Dear colleague,

Take your projectile to be a spinless, nonrelativistic particle of mass m and energy E = ħ²k²/(2m) > 0. Its Hamiltonian is H = H₀ + V, where H₀ = −ħ²∇²/(2m) and V(𝐫) is a real, local, fixed potential with |V| ≤ C exp(−μr)/r for some positive C and μ. Bold letters are vectors, and the same letters in ordinary type are their lengths. The time dependence is exp(−iEt/ħ), so exp(ikr)/r is an outgoing wave. I give plane waves unit amplitude:

⟨𝐫|𝐤⟩ = exp(i𝐤·𝐫),   ⟨𝐤′|𝐤⟩ = (2π)³ δ(𝐤′ − 𝐤),   ∫ d³p/(2π)³ |𝐩⟩⟨𝐩| = 1.

For non-real z the resolvents are G₀(z) = (z − H₀)⁻¹ and G(z) = (z − H)⁻¹. A superscript + or − on them means the limit z → E ± i0, taken from above or below the real axis.

Problem 1. Find the kernel of G₀⁺ in position space.

Solution. Write z = ħ²κ²/(2m) with Im κ > 0, and put 𝐑 = 𝐫 − 𝐫′. Insert a complete set of plane waves and integrate over the directions of 𝐩:

⟨𝐫|G₀(z)|𝐫′⟩ = (2m/ħ²) ∫ d³p/(2π)³ exp(i𝐩·𝐑)/(κ² − p²)
             = (2m/ħ²) (4π²iR)⁻¹ ∫ dp p exp(ipR)/(κ² − p²),

where the last integral runs over the whole real axis. Close the contour in the upper half-plane. It encloses the pole p = κ, with residue −exp(iκR)/2. As z → E + i0, κ tends to +k, and

⟨𝐫|G₀⁺|𝐫′⟩ = −[m/(2πħ²)] exp(ikR)/R.   (1)

For z → E − i0, κ tends to −k instead. The sign of i0 thus chooses between outgoing and incoming waves.

Problem 2. Combine the Schrödinger equation and the boundary condition of your experiment, an incident plane wave plus an outgoing wave, into one equation.

Solution. Write ψ = exp(i𝐤·𝐫) + χ. By outgoing I mean Sommerfeld's condition: χ = O(1/r) and r(∂χ/∂r − ikχ) → 0 at large r. Since (E − H₀)|𝐤⟩ = 0, the Schrödinger equation becomes

(E − H₀)χ = Vψ.

The identity (∇² + k²)[exp(ikR)/R] = −4πδ(𝐑) shows that the kernel (1) obeys (E − H₀)G₀⁺ = 1. Hence χ = G₀⁺Vψ solves this equation. It is outgoing, being a superposition of outgoing waves from an exponentially localised source. Any other outgoing solution would differ from it by a source-free outgoing wave, which vanishes by the Sommerfeld–Rellich uniqueness theorem. We arrive at the Lippmann–Schwinger equation,

|ψ⁺⟩ = |𝐤⟩ + G₀⁺V|ψ⁺⟩,   (2)

or, written out,

ψ⁺(𝐫) = exp(i𝐤·𝐫) − [m/(2πħ²)] ∫ d³r′ [exp(ikR)/R] V(𝐫′) ψ⁺(𝐫′).   (3)

The bound on V makes G₀(z)V a compact operator on bounded continuous functions, continuous in norm up to z = E + i0. I assume that χ = G₀⁺Vχ has no bounded solution other than zero; Problem 7 proves this for the hydrogen potential. By the Fredholm alternative, (2) then has a unique bounded solution, which is the limit of the solutions with G₀(z) in place of G₀⁺.

Problem 3. Find the wave at a distant detector in the direction of the unit vector 𝐧, and the cross section.

Solution. Put 𝐫 = r𝐧 and split the integral in (3) at kr′ = ∛(kr). The outer part falls faster than any power of r, because ψ⁺ is bounded and V decays exponentially. In the inner part

kR = kr − k𝐧·𝐫′ + O(kr′²/r),

and the remainder is at most of order 1/∛(kr). There r/R also tends to 1. With 𝐤′ = k𝐧, it follows that

ψ⁺(𝐫) → exp(i𝐤·𝐫) + f(𝐤′,𝐤) exp(ikr)/r,

up to terms that vanish faster than 1/r, where

f(𝐤′,𝐤) = −[m/(2πħ²)] ∫ d³r′ exp(−i𝐤′·𝐫′) V(𝐫′) ψ⁺(𝐫′)
        = −[m/(2πħ²)] ⟨𝐤′|V|ψ⁺⟩.   (4)

The incident flux is ħk/m, and the scattered wave carries the radial flux (ħk/m)|f|²/r² at leading order in 1/r. With your detector outside the incident beam, the rate into a solid angle dΩ divided by the incident flux therefore gives

dσ/dΩ = |f|².

Problem 4. Define the transition operator by T(z) = V + VG(z)V. Find an equation for T that contains G₀ in place of G, and express f through T.

Solution. Multiply (z − H₀) = (z − H) + V by G₀ on the left and by G on the right. This gives the resolvent identity G = G₀ + G₀VG. Consequently

G₀T = (G₀ + G₀VG)V = GV.

Substituting this for GV in the definition, we have

T = V + VGV = V + VG₀T.   (5)

Now form the state |ψ(z)⟩ = |𝐤⟩ + G₀T|𝐤⟩. By (5), V|ψ(z)⟩ = T|𝐤⟩, so that |ψ(z)⟩ = |𝐤⟩ + G₀V|ψ(z)⟩. As z → E + i0 this becomes (2), whose solution is unique. Therefore

|ψ⁺⟩ = |𝐤⟩ + G⁺V|𝐤⟩,   V|ψ⁺⟩ = T(E + i0)|𝐤⟩,

and (4) turns into

f(𝐤′,𝐤) = −[m/(2πħ²)] ⟨𝐤′|T(E + i0)|𝐤⟩,   k′ = k = √(2mE)/ħ.   (6)

The element is called on-shell because both wave vectors belong to the energy at which T is taken. Should you normalise plane waves to δ(𝐤′ − 𝐤), the matrix element is divided by (2π)³ and the prefactor becomes −4π²m/ħ².

In the plane-wave basis, (5) at z = E + i0 reads

⟨𝐤′|T|𝐤⟩ = ⟨𝐤′|V|𝐤⟩ + ∫ d³p/(2π)³ ⟨𝐤′|V|𝐩⟩⟨𝐩|T|𝐤⟩/[E − ħ²p²/(2m) + i0].   (7)

The on-shell element that you measure is thus coupled to elements with p ≠ k.

Problem 5. Relate the forward amplitude to the total cross section σ = ∫|f|² dΩ, and expand f in powers of V.

Solution. The adjoint of (2) is ⟨𝐤| = ⟨ψ⁺| − ⟨ψ⁺|VG₀⁻, so

⟨𝐤|T|𝐤⟩ = ⟨ψ⁺|V|ψ⁺⟩ − ⟨ψ⁺|VG₀⁻V|ψ⁺⟩.

The first term is real. In the second, G₀⁻ is a principal value plus iπδ(E − H₀). The delta function fixes p = k and leaves the factor mk/ħ² from the radial integral:

Im⟨𝐤|T|𝐤⟩ = −π (mk/ħ²) (2π)⁻³ ∫ dΩ′ |⟨𝐤′|T|𝐤⟩|².

With (6), this is the optical theorem,

Im f(𝐤,𝐤) = kσ/(4π).   (8)

Iterating (5) gives the Born series T = V + VG₀⁺V + VG₀⁺VG₀⁺V + …. Where it converges, f = f₁ + f₂ + …, with

fₙ = −[m/(2πħ²)] ⟨𝐤′|V(G₀⁺V)ⁿ⁻¹|𝐤⟩.   (9)

The first term is a Fourier transform of the potential,

f₁ = −[m/(2πħ²)] ∫ d³r exp(−i𝐪·𝐫) V(𝐫),   (10)

where 𝐪 = 𝐤′ − 𝐤 and q = 2k sin(θ/2) for the scattering angle θ. Scale V by a real factor and compare the terms of (8) quadratic in that factor. You obtain

Im f₂(𝐤,𝐤) = kσ₁/(4π),   σ₁ = ∫|f₁|² dΩ.   (11)

Problem 6. Find the static potential of H(1s) for an electron, and from it f₁ and σ₁.

Solution. My model target is a fixed point proton surrounded by a frozen 1s charge cloud. The projectile feels their electrostatic potential, with no exchange, polarisation or excitation. From here on m is the electron mass, lengths are in units of a₀ = 4πε₀ħ²/(me²), and energies are in units of Eₕ = ħ²/(ma₀²). Then ħ = m = 1, and the prefactor in (6) is −1/(2π).

The cloud has the density exp(−2r)/π. A shell of radius s acts as a central point charge when s < r and gives a constant potential when s > r, so

V(r) = −1/r + (4/r) ∫₀ʳ s² exp(−2s) ds + 4 ∫ᵣ^∞ s exp(−2s) ds
     = −(1 + 1/r) exp(−2r).   (12)

Since 1 + r ≤ exp(r), this meets my opening premise with C = μ = 1. After the angular integration, (10) gives

f₁(q) = (2/q) ∫₀^∞ (1 + r) exp(−2r) sin(qr) dr
      = 2/(q² + 4) + 8/(q² + 4)².   (13)

The amplitude is real and positive, and equals 1 in the forward direction. With dΩ = 2πq dq/k²,

σ₁ = (2π/k²) ∫₀²ᵏ f₁² q dq = π(7k⁴ + 18k² + 12)/[3(1 + k²)³].   (14)

Problem 7. Prove that for the potential (12) the Born series converges at every energy, and that (2) has a unique bounded solution.

Solution. Since |exp(ikR)| = 1, we have |G₀⁺Vχ| ≤ K|χ| at each point, where K is the integral operator with the positive kernel |V(r′)|/(2πR). On a spherical function, 1/R may be replaced by its angular average 1/max(r,r′). I choose the comparison function w = u/r with u = 1 − exp(−2r). Then v = r·Kw is

v(r) = 2 ∫₀^∞ min(r,s) |V(s)| u(s) ds.

It obeys v(0) = 0, v′(∞) = 0 and

v″ = −2 exp(−2r) h(r),   h = (1 + 1/r)[1 − exp(−2r)].

Its initial slope, by Frullani's integral, is

v′(0) = 2 ∫₀^∞ (1 + 1/s)[exp(−2s) − exp(−4s)] ds = 2λ,

λ = 1/4 + ln 2 = 0.943 < 1.

The difference D = λu − v therefore has D(0) = D′(0) = D′(∞) = 0, and

D″ = 2 exp(−2r)(h − 2λ).

Now h′ = [(1 + 2r + 2r²) exp(−2r) − 1]/r² is negative, because exp(2r) > 1 + 2r + 2r². So h falls from 2 to 1 and crosses 2λ once. The slope D′ first rises from zero and then falls back to zero, which makes it non-negative throughout. Hence D ≥ 0, that is, Kw ≤ λw.

Applied to the constant function 1, K gives w − exp(−2r)/2, which is less than w. For any χ with |χ| ≤ M and any n ≥ 1, it follows that

|(G₀⁺V)ⁿχ| ≤ Mλⁿ⁻¹w ≤ 2Mλⁿ⁻¹.

The iteration of (2) thus converges uniformly, whatever k is. A bounded solution of χ = G₀⁺Vχ equals (G₀⁺V)ⁿχ for every n and must vanish, as assumed in Problem 2. For the amplitudes (9) with n ≥ 2, the same bound gives

|fₙ| ≤ λⁿ⁻² (2π)⁻¹ ∫ |V| w d³r = (7/8) λⁿ⁻².

Problem 8. Reduce f₂ for the potential (12) to a single integral, and check it against (11).

Solution. Insert ⟨𝐩|V|𝐤⟩ = −2πf₁(|𝐩 − 𝐤|) into the first iterate of (7):

f₂ = [1/(2π²)] ∫ d³p f₁(|𝐤′ − 𝐩|) f₁(|𝐩 − 𝐤|)/(p² − k² − i0).

By (13), f₁(q) = 2(1 − 4∂/∂a)(q² + a)⁻¹ at a = 4. Use this for both factors, with A = |𝐩 − 𝐤|² + a and B = |𝐩 − 𝐤′|² + b, and join the denominators by Feynman's formula

1/(AB) = ∫₀¹ dy [yA + (1 − y)B]⁻².

Completing the square gives yA + (1 − y)B = |𝐩 − 𝐏|² + Γ², where 𝐏 = y𝐤 + (1 − y)𝐤′ and, on the shell,

P² = k² − y(1 − y)q²,   Γ² = x + y(1 − y)q²,   x = ya + (1 − y)b.

Take Γ positive. By Problem 1, (p² − k² − i0)⁻¹ is the Fourier transform of exp(ikr)/(4πr). Setting κ = iΓ there and differentiating with respect to Γ² shows that (p² + Γ²)⁻² is the transform of exp(−Γr)/(8πΓ). Parseval's theorem then gives

∫ d³p (p² − k² − i0)⁻¹ (|𝐩 − 𝐏|² + Γ²)⁻² = π²/[Γ(P² + (Γ − ik)²)] = π²F,

F = 1/[Γ(x − 2ikΓ)].

The derivatives with respect to a and b become y∂/∂x and (1 − y)∂/∂x. With primes on F for x-derivatives at fixed y and q, taken at x = 4,

f₂ = 2 ∫₀¹ dy [F − 4F′ + 16y(1 − y)F″].   (15)

In the forward direction Γ = √x, so F does not depend on y and f₂ = 2[F − 4F′ + (8/3)F″]. Its two parts are

Re f₂(𝐤,𝐤) = (39k⁴ + 106k² + 75)/[96(1 + k²)³],

Im f₂(𝐤,𝐤) = k(7k⁴ + 18k² + 12)/[12(1 + k²)³].

By (14), the second line equals kσ₁/(4π), as (11) requires.

Problem 9. Your electrons have the energy 200 eV. For the static H(1s) model, find the amplitude through second order in V, the differential cross section through third order, and the forward element of T.

Solution. The wave number is k = √(2E/Eₕ)/a₀ = 3.834/a₀, or 72.5 nm⁻¹. Because f₁ is real, the cross section expands as

|f|² = f₁² + 2f₁ Re f₂ + (|f₂|² + 2f₁ Re f₃) + ….

The bracket is of fourth order. The cross section through third order is therefore S = f₁² + 2f₁ Re f₂, and Im f₂ does not enter it. Equations (13) and (15) give the following values, with amplitudes in a₀ and the last two columns in a₀² per steradian.

θ       f₁        Re f₂      Im f₂      f₁²        S
0°      1    0.0271    0.148    1    1.05
15°     0.720    0.0241    0.138    0.518    0.553
30°     0.379    0.0179    0.116    0.144    0.157
60°     0.130    0.00859    0.0737    0.0169    0.0191
90°     0.0671    0.00475    0.0505    0.00450    0.00513
180°     0.0339    0.00243    0.0320    0.00115    0.00131

At every tabulated angle Re f₂ is positive, so the third-order term raises the cross section above f₁². The increase is 5.4% forward and 14% backward. At every tabulated angle Im f₂ is larger than Re f₂. The ratio |f₂|/f₁ is 0.15 forward and 0.95 backward. In backscattering the second term of the amplitude is thus more than half as large as the first, although the series converges.

The comparison of f₂ with f₁ extends to all angles through (13) and (15), and the figure shows f₁, Re f₂ and Im f₂ at 200 eV on a logarithmic scale. From the forward to the backward direction f₁ falls by a factor of 30, but Im f₂ only by a factor of 4.6, so the two nearly meet in backscattering. Re f₂, the only part of f₂ that enters S, stays well below both.

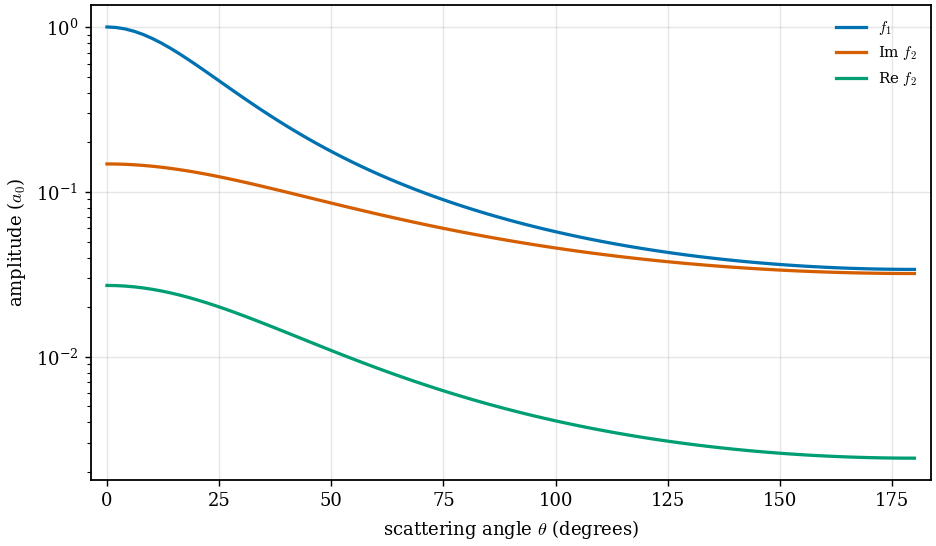

By (14), the total cross section at lowest order is

σ₁ = 0.484 a₀² = 0.136 Å².

Restoring units and inverting (6), the forward on-shell element through second order is

⟨𝐤|T(E + i0)|𝐤⟩ = −(2πħ²/m)(f₁ + f₂) = −(26.0 + 3.74 i) eV Å³.

By (6) and (8), its imaginary part multiplied by −2m/(ħ²k) is the total cross section at second order in V. That product is 0.136 Å², the same σ₁ that you get by integrating f₁² over all directions of your detector.